# Voigt and Reuss bounds for a multiphase composite

Consider a model contact plug filled with a hard-metal composite: tungsten carbide grains joined by cobalt, with a cobalt volume fraction between 0.10 and 0.25. The volume fractions are given, but the shapes and positions of the grains are not. What can still be said about the stiffness of the plug?

Let phase $i$ have volume fraction $f_i$, stiffness tensor $C_i$ and compliance $S_i=C_i^{-1}$. Angle brackets denote volume averages, so $\langle C\rangle=\sum_i f_iC_i$ and $\langle S\rangle=\sum_i f_iS_i$. The effective stiffness $C^*$ satisfies

$$\langle S\rangle^{-1}\le C^*\le\langle C\rangle .$$

The left side is the Reuss bound and the right side the Voigt bound. For symmetric stiffness tensors, $A\le B$ means $e:A:e\le e:B:e$ for every symmetric strain tensor $e$. The same meaning applies to compliances, with stress tensors in place of $e$.

Two derivations follow. At each **Predict**, cover the lines below and write down your answer before reading on.

## Common ground

### The model

The composite is a periodic repetition of one cell. Strains are small, the phases are linearly elastic, and the reference state is free of stress. Each $C_i$ is symmetric and positive definite. The phases are perfectly bonded, so displacement and traction are continuous across every interface. No body forces act. All moduli are adiabatic, with the entropy held fixed at each point.

Impose a mean strain $\bar\varepsilon$. The strain field is

$$\varepsilon=\bar\varepsilon+\tfrac12\left(\nabla u+\nabla u^{T}\right),$$

with $u$ periodic. The stress $\sigma=C:\varepsilon$ is periodic and satisfies $\nabla\cdot\sigma=0$. Under the stated conditions, the existence and uniqueness theorem of linear elasticity gives one strain field for each $\bar\varepsilon$. This field depends linearly on $\bar\varepsilon$, so the mean stress does too:

$$\bar\sigma=C^*:\bar\varepsilon .$$

### An averaging lemma

**Predict.** Stress and strain both vary through the cell. Is the average of their product equal to the product of their averages?

For a periodic stress in equilibrium and a compatible strain of the form above, it is:

$$\langle\sigma:\varepsilon\rangle=\bar\sigma:\bar\varepsilon .$$

To see this, split off the constant part of the strain, which contributes $\bar\sigma:\bar\varepsilon$. Because $\sigma$ is symmetric and free of divergence, the remainder is $\sigma:\nabla u=\nabla\cdot(\sigma u)$. The divergence theorem turns its integral into surface terms. Terms on opposite cell faces cancel by periodicity, and terms on the two sides of an interface cancel by continuity. This is Hill's lemma. The stress and strain need not belong to the same elastic problem.

Applied to the actual fields, the lemma gives

$$\langle\varepsilon:C:\varepsilon\rangle=\bar\varepsilon:C^*:\bar\varepsilon .$$

Applied to the stress of one loading and the strain of another, it shows that $C^*$ is symmetric, because each $C_i$ is. The left side above is positive for $\bar\varepsilon\ne0$, since a field with nonzero mean cannot vanish throughout the cell. Hence $C^*$ is positive definite and $S^*=(C^*)^{-1}$ exists. The same energy written in stresses is

$$\langle\sigma:S:\sigma\rangle=\bar\sigma:S^*:\bar\sigma .$$

### Inversion reverses order

**Predict.** If $A\le B$ and both are positive definite, how are $A^{-1}$ and $B^{-1}$ ordered?

Completing the square shows that

$$x:A^{-1}:x=\max_y\left(2x:y-y:A:y\right),$$

with the maximum at $y=A^{-1}:x$. Replacing $A$ by the larger $B$ lowers the bracket, or leaves it unchanged, for every $y$. Its maximum therefore cannot rise, and $B^{-1}\le A^{-1}$.

## Route one: trial fields

### A uniform trial strain

Let $\varepsilon$ be the actual strain and $\varepsilon+\delta$ a trial strain with the same mean. Then $\delta$ is compatible, periodic and of zero mean. Expand the trial energy, leaving out the common factor $\tfrac12$:

$$\langle(\varepsilon+\delta):C:(\varepsilon+\delta)\rangle=\langle\varepsilon:C:\varepsilon\rangle+2\langle\sigma:\delta\rangle+\langle\delta:C:\delta\rangle .$$

**Predict.** What happens to the middle term?

By the averaging lemma it equals $2\bar\sigma:\langle\delta\rangle=0$. The last term is nonnegative, so the actual field minimizes the energy at fixed mean strain. This is the principle of minimum potential energy for the cell.

Now choose the trial strain equal to $\bar\varepsilon$ everywhere. It is compatible, with $u=0$. Its energy cannot be smaller than the actual energy:

$$\bar\varepsilon:C^*:\bar\varepsilon\le\bar\varepsilon:\langle C\rangle:\bar\varepsilon .$$

Since $\bar\varepsilon$ is arbitrary, $C^*\le\langle C\rangle$.

### A uniform trial stress

Let $\sigma+\tau$ be a trial stress with the actual mean. The difference $\tau$ is periodic, in equilibrium and of zero mean. Then

$$\langle(\sigma+\tau):S:(\sigma+\tau)\rangle=\langle\sigma:S:\sigma\rangle+2\langle\tau:\varepsilon\rangle+\langle\tau:S:\tau\rangle .$$

The lemma gives $\langle\tau:\varepsilon\rangle=\langle\tau\rangle:\bar\varepsilon=0$. The actual stress therefore minimizes the complementary energy at fixed mean stress.

**Predict.** Which trial stress satisfies equilibrium and interface continuity without knowledge of the grain shapes?

The uniform stress $\bar\sigma$ does: its divergence vanishes and its traction is continuous on every surface. It gives

$$\bar\sigma:S^*:\bar\sigma\le\bar\sigma:\langle S\rangle:\bar\sigma .$$

Thus $S^*\le\langle S\rangle$. Inversion reverses the order, and $\langle S\rangle^{-1}\le C^*$. Both tensor bounds are established.

### Isotropic phases

Let $J$ extract the part of a tensor proportional to the identity, and let $D$ extract the symmetric traceless part. With bulk modulus $K_i$ and shear modulus $G_i$,

$$C_i=3\left(K_iJ+\tfrac23G_iD\right),\qquad S_i=\frac{J/K_i}{3}+\frac{D/G_i}{2}.$$

**Predict.** What is the inverse of $\langle S\rangle$?

The projectors satisfy $J^2=J$, $D^2=D$ and $JD=DJ=0$, so each coefficient is inverted separately:

$$\langle S\rangle^{-1}=\frac{3}{\langle1/K\rangle}J+\frac{2}{\langle1/G\rangle}D .$$

If the composite is isotropic overall, $C^*$ has the same form as $C_i$, with moduli $K^*$ and $G^*$. A purely volumetric strain and a pure shear then give

$$\frac1{\langle1/K\rangle}\le K^*\le\langle K\rangle,\qquad
\frac1{\langle1/G\rangle}\le G^*\le\langle G\rangle .$$

Write $K_R$ and $K_V$ for the lower and upper bounds on $K^*$, and $G_R$ and $G_V$ for those on $G^*$. For two phases, $K_V=f_1K_1+f_2K_2$ and $K_R=K_1K_2/(f_1K_2+f_2K_1)$. Put the difference over the common denominator and use $1-f_1^2-f_2^2=2f_1f_2$:

$$K_V-K_R=\frac{f_1f_2(K_1-K_2)^2}{f_1K_2+f_2K_1}.$$

## Route two: phase averages

Route one replaced the actual field by a trial field. Now keep the actual field, but record just its average in each phase.

### Strain averages

Let $e_i$ be the average of the actual strain over phase $i$, so that $\sum_i f_ie_i=\bar\varepsilon$. Within that phase $C_i$ is constant, and

$$\langle\varepsilon:C_i:\varepsilon\rangle_i=e_i:C_i:e_i+\langle(\varepsilon-e_i):C_i:(\varepsilon-e_i)\rangle_i .$$

The last term is nonnegative. Dropping it in every phase gives

$$\bar\varepsilon:C^*:\bar\varepsilon\ge\sum_i f_i\,e_i:C_i:e_i .$$

**Predict.** The $e_i$ are unknown apart from their weighted sum. How can they be removed from the inequality?

Replace the right side by its minimum over all sets $e_i$ with the required sum. Introduce a Lagrange multiplier $2s$ for that constraint. Stationarity requires $C_i:e_i=s$ in every phase, so $e_i=S_i:s$. The constraint then gives $s=\langle S\rangle^{-1}:\bar\varepsilon$.

To confirm the minimum, add changes $d_i$ with $\sum_i f_id_i=0$. The linear term is $2s:\sum_i f_id_i=0$, and the quadratic term $\sum_i f_i\,d_i:C_i:d_i$ is nonnegative. The minimum value is $s:\langle S\rangle:s$, hence

$$\bar\varepsilon:C^*:\bar\varepsilon\ge\bar\varepsilon:\langle S\rangle^{-1}:\bar\varepsilon .$$

In this route the strains deliver the *lower* bound.

### Stress averages

**Predict.** Which bound will the stresses deliver?

Let $s_i$ be the average stress in phase $i$, with $\sum_i f_is_i=\bar\sigma$. Dropping the fluctuations within each phase gives

$$\bar\sigma:S^*:\bar\sigma\ge\sum_i f_i\,s_i:S_i:s_i .$$

At the constrained minimum, $S_i:s_i$ is the same strain $e$ in every phase. Therefore $s_i=C_i:e$ and $e=\langle C\rangle^{-1}:\bar\sigma$. The argument used for strains confirms the minimum, and

$$S^*\ge\langle C\rangle^{-1}.$$

Inversion gives $C^*\le\langle C\rangle$, the upper bound.

### Bulk and shear moduli by this route

Let phases and composite be isotropic, and impose a unit volume strain, $\bar\varepsilon=I/3$, where $I$ is the identity tensor. Then $\bar\varepsilon:C^*:\bar\varepsilon=K^*$. The minimizing phase strains are $\theta_iI/3$, and equal phase stress means that $K_i\theta_i$ is common to all phases. With $\sum_i f_i\theta_i=1$, this gives $\theta_i=K_R/K_i$ and

$$K^*\ge\sum_i f_iK_i\theta_i^2=K_R .$$

For the upper bound, impose $\bar\sigma=I$, for which $\bar\sigma:S^*:\bar\sigma=1/K^*$. The minimizing phase stresses are $(K_i/K_V)I$, and the sum is $1/K_V$. Hence $K^*\le K_V$. Repeating both steps with a pure shear strain and a pure shear stress replaces $K$ by $G$ throughout.

**Predict.** Can the distance between the bounds be written as a sum of squares?

Use the same $\theta_i$ and expand:

$$\sum_i f_iK_i(\theta_i-1)^2=K_R-2K_R+K_V=K_V-K_R .$$

For two phases let $q=f_1K_2+f_2K_1$. Then

$$\theta_1-1=-\frac{f_2(K_1-K_2)}{q},\qquad \theta_2-1=\frac{f_1(K_1-K_2)}{q}.$$

The sum becomes $f_1f_2(K_1-K_2)^2(f_2K_1+f_1K_2)/q^2$. One factor $q$ cancels, leaving the difference found by route one.

## What each route assumes

Both routes use the conditions listed under *The model*, the averaging lemma and the reversal of order under inversion. Neither uses the shape, size or arrangement of the phases. The bounds on $K^*$ and $G^*$ also require isotropic phases and an isotropic composite.

| | Route one | Route two |
|---|---|---|
| Field retained | a uniform trial field | phase averages of the actual field |
| Principle | minimum potential and complementary energy | nonnegative fluctuation energy and a finite constrained minimum |
| Strain argument gives | upper bound | lower bound |
| Stress argument gives | lower bound | upper bound |
| Stiffness within a phase | may vary with position | constant |

In route one the averages $\langle C\rangle$ and $\langle S\rangle$ may be integrals over a continuously varying stiffness. Route two as written needs finitely many phases. If an anisotropic crystal occurs in several orientations, each orientation counts as a separate phase.

## Numbers for the carbide–cobalt plug

Let phase 1 be tungsten carbide and phase 2 cobalt. The carbide bulk modulus is $K_1=$ 383.8 GPa, a compiled adiabatic, ultrasonic room-temperature value (*Compression behavior of WC and WC-6%Co*). The model treats both phases as isotropic and takes the assumed values $G_1=$ 300 GPa, $K_2=$ 190 GPa and $G_2=$ 75 GPa. The composite is taken as isotropic.

**Predict.** Which pair of bounds will be farther apart, those for $K^*$ or those for $G^*$?

| Cobalt fraction | $K_R$ (GPa) | $K_V$ (GPa) | $G_R$ (GPa) | $G_V$ (GPa) |
|---|---|---|---|---|
| 0.10 | 348 | 364 | 231 | 278 |
| 0.25 | 306 | 335 | 171 | 244 |

At both compositions the shear bounds are farther apart. The bulk-modulus gap is 16.1 GPa at the lower cobalt fraction and 29.5 GPa at the higher.

Does the gap grow throughout the range? As a function of $f_2$, $K_V$ is linear and $K_R$ is convex, so their difference is concave. Its derivative vanishes when $f_1K_2+f_2K_1=\sqrt{K_1K_2}$, that is, at

$$f_2=\frac{\sqrt{K_2}}{\sqrt{K_1}+\sqrt{K_2}} .$$

In the model this is 0.413, above the whole cobalt range. The gap therefore grows throughout that range.

The shear bounds lie farther apart than the bulk bounds at every cobalt fraction between the pure phases. The figure shows all four bounds against $f_2$, with the phase moduli fixed at $K_1=$ 383.8 GPa, $G_1=$ 300 GPa, $K_2=$ 190 GPa and $G_2=$ 75 GPa. The vertical lines mark the plug's upper cobalt limit, 0.25, and the fraction at which the bulk gap is widest, 0.413.

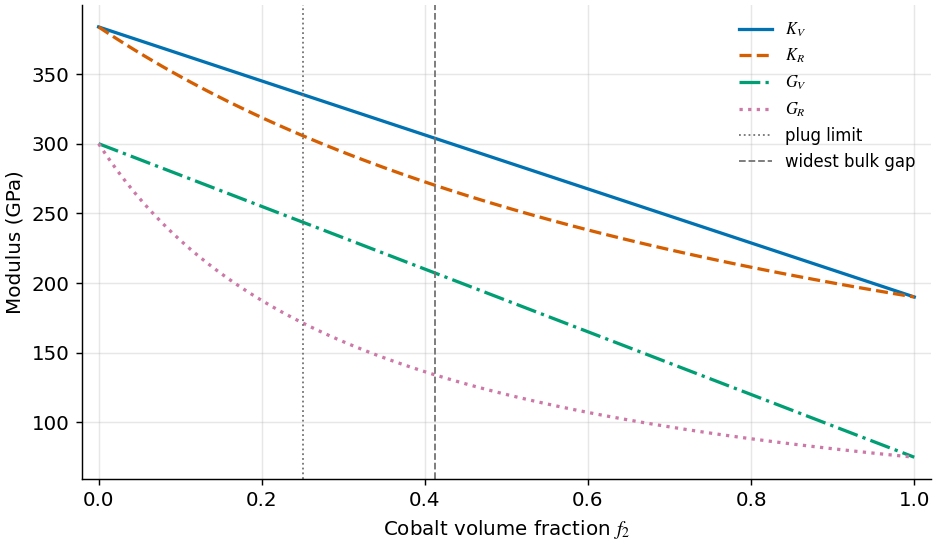

## A stack that can be solved

Arrange the same two phases in flat layers normal to the $x_3$ axis. This composite is anisotropic, so the tensor bounds apply. Stretch it along the $x_3$ axis with the mean in-plane strain held at zero.

**Predict.** Which quantity is common to all layers: the normal strain or the normal stress?

Traction continuity makes $\sigma_{33}$ common. With zero in-plane strain in each layer, $\sigma_{33}=M_i\varepsilon_{33,i}$, where $M_i=K_i+\tfrac43G_i$. Averaging the strain gives $C^*_{3333}=1/\langle1/M\rangle$. The tensor bounds for this load read

$$K_R+\tfrac43G_R\le\frac1{\langle1/M\rangle}\le K_V+\tfrac43G_V .$$

At a cobalt fraction of 0.25, the three values are 534, 550 and 660 GPa, in the required order.

Two shear loads reach the bounds themselves. Shear within the layer plane gives every layer the same strain, and the effective shear modulus is $\langle G\rangle$. Shear across the layers gives every layer the same stress, and the modulus is $1/\langle1/G\rangle$. For these loads, neither tensor bound can be tightened from volume fractions and phase stiffnesses alone.

## Test yourself

A made-up reading gives $K^*=$ 330 GPa for an isotropic plug with the model phases. Which cobalt fractions are compatible with it?

**Predict.** Which bound limits the cobalt fraction from above?

Since $K_1>K_2$, both bounds fall as cobalt is added. The condition $K^*\le K_V$ limits the fraction from above, and $K^*\ge K_R$ limits it from below:

$$\frac{K_2(K_1-K^*)}{K^*(K_1-K_2)}\le f_2\le\frac{K_1-K^*}{K_1-K_2}.$$

The interval runs from 0.160 to 0.278. Its upper end exceeds the stated composition limit, so the cobalt fraction of the plug lies between 0.160 and 0.25.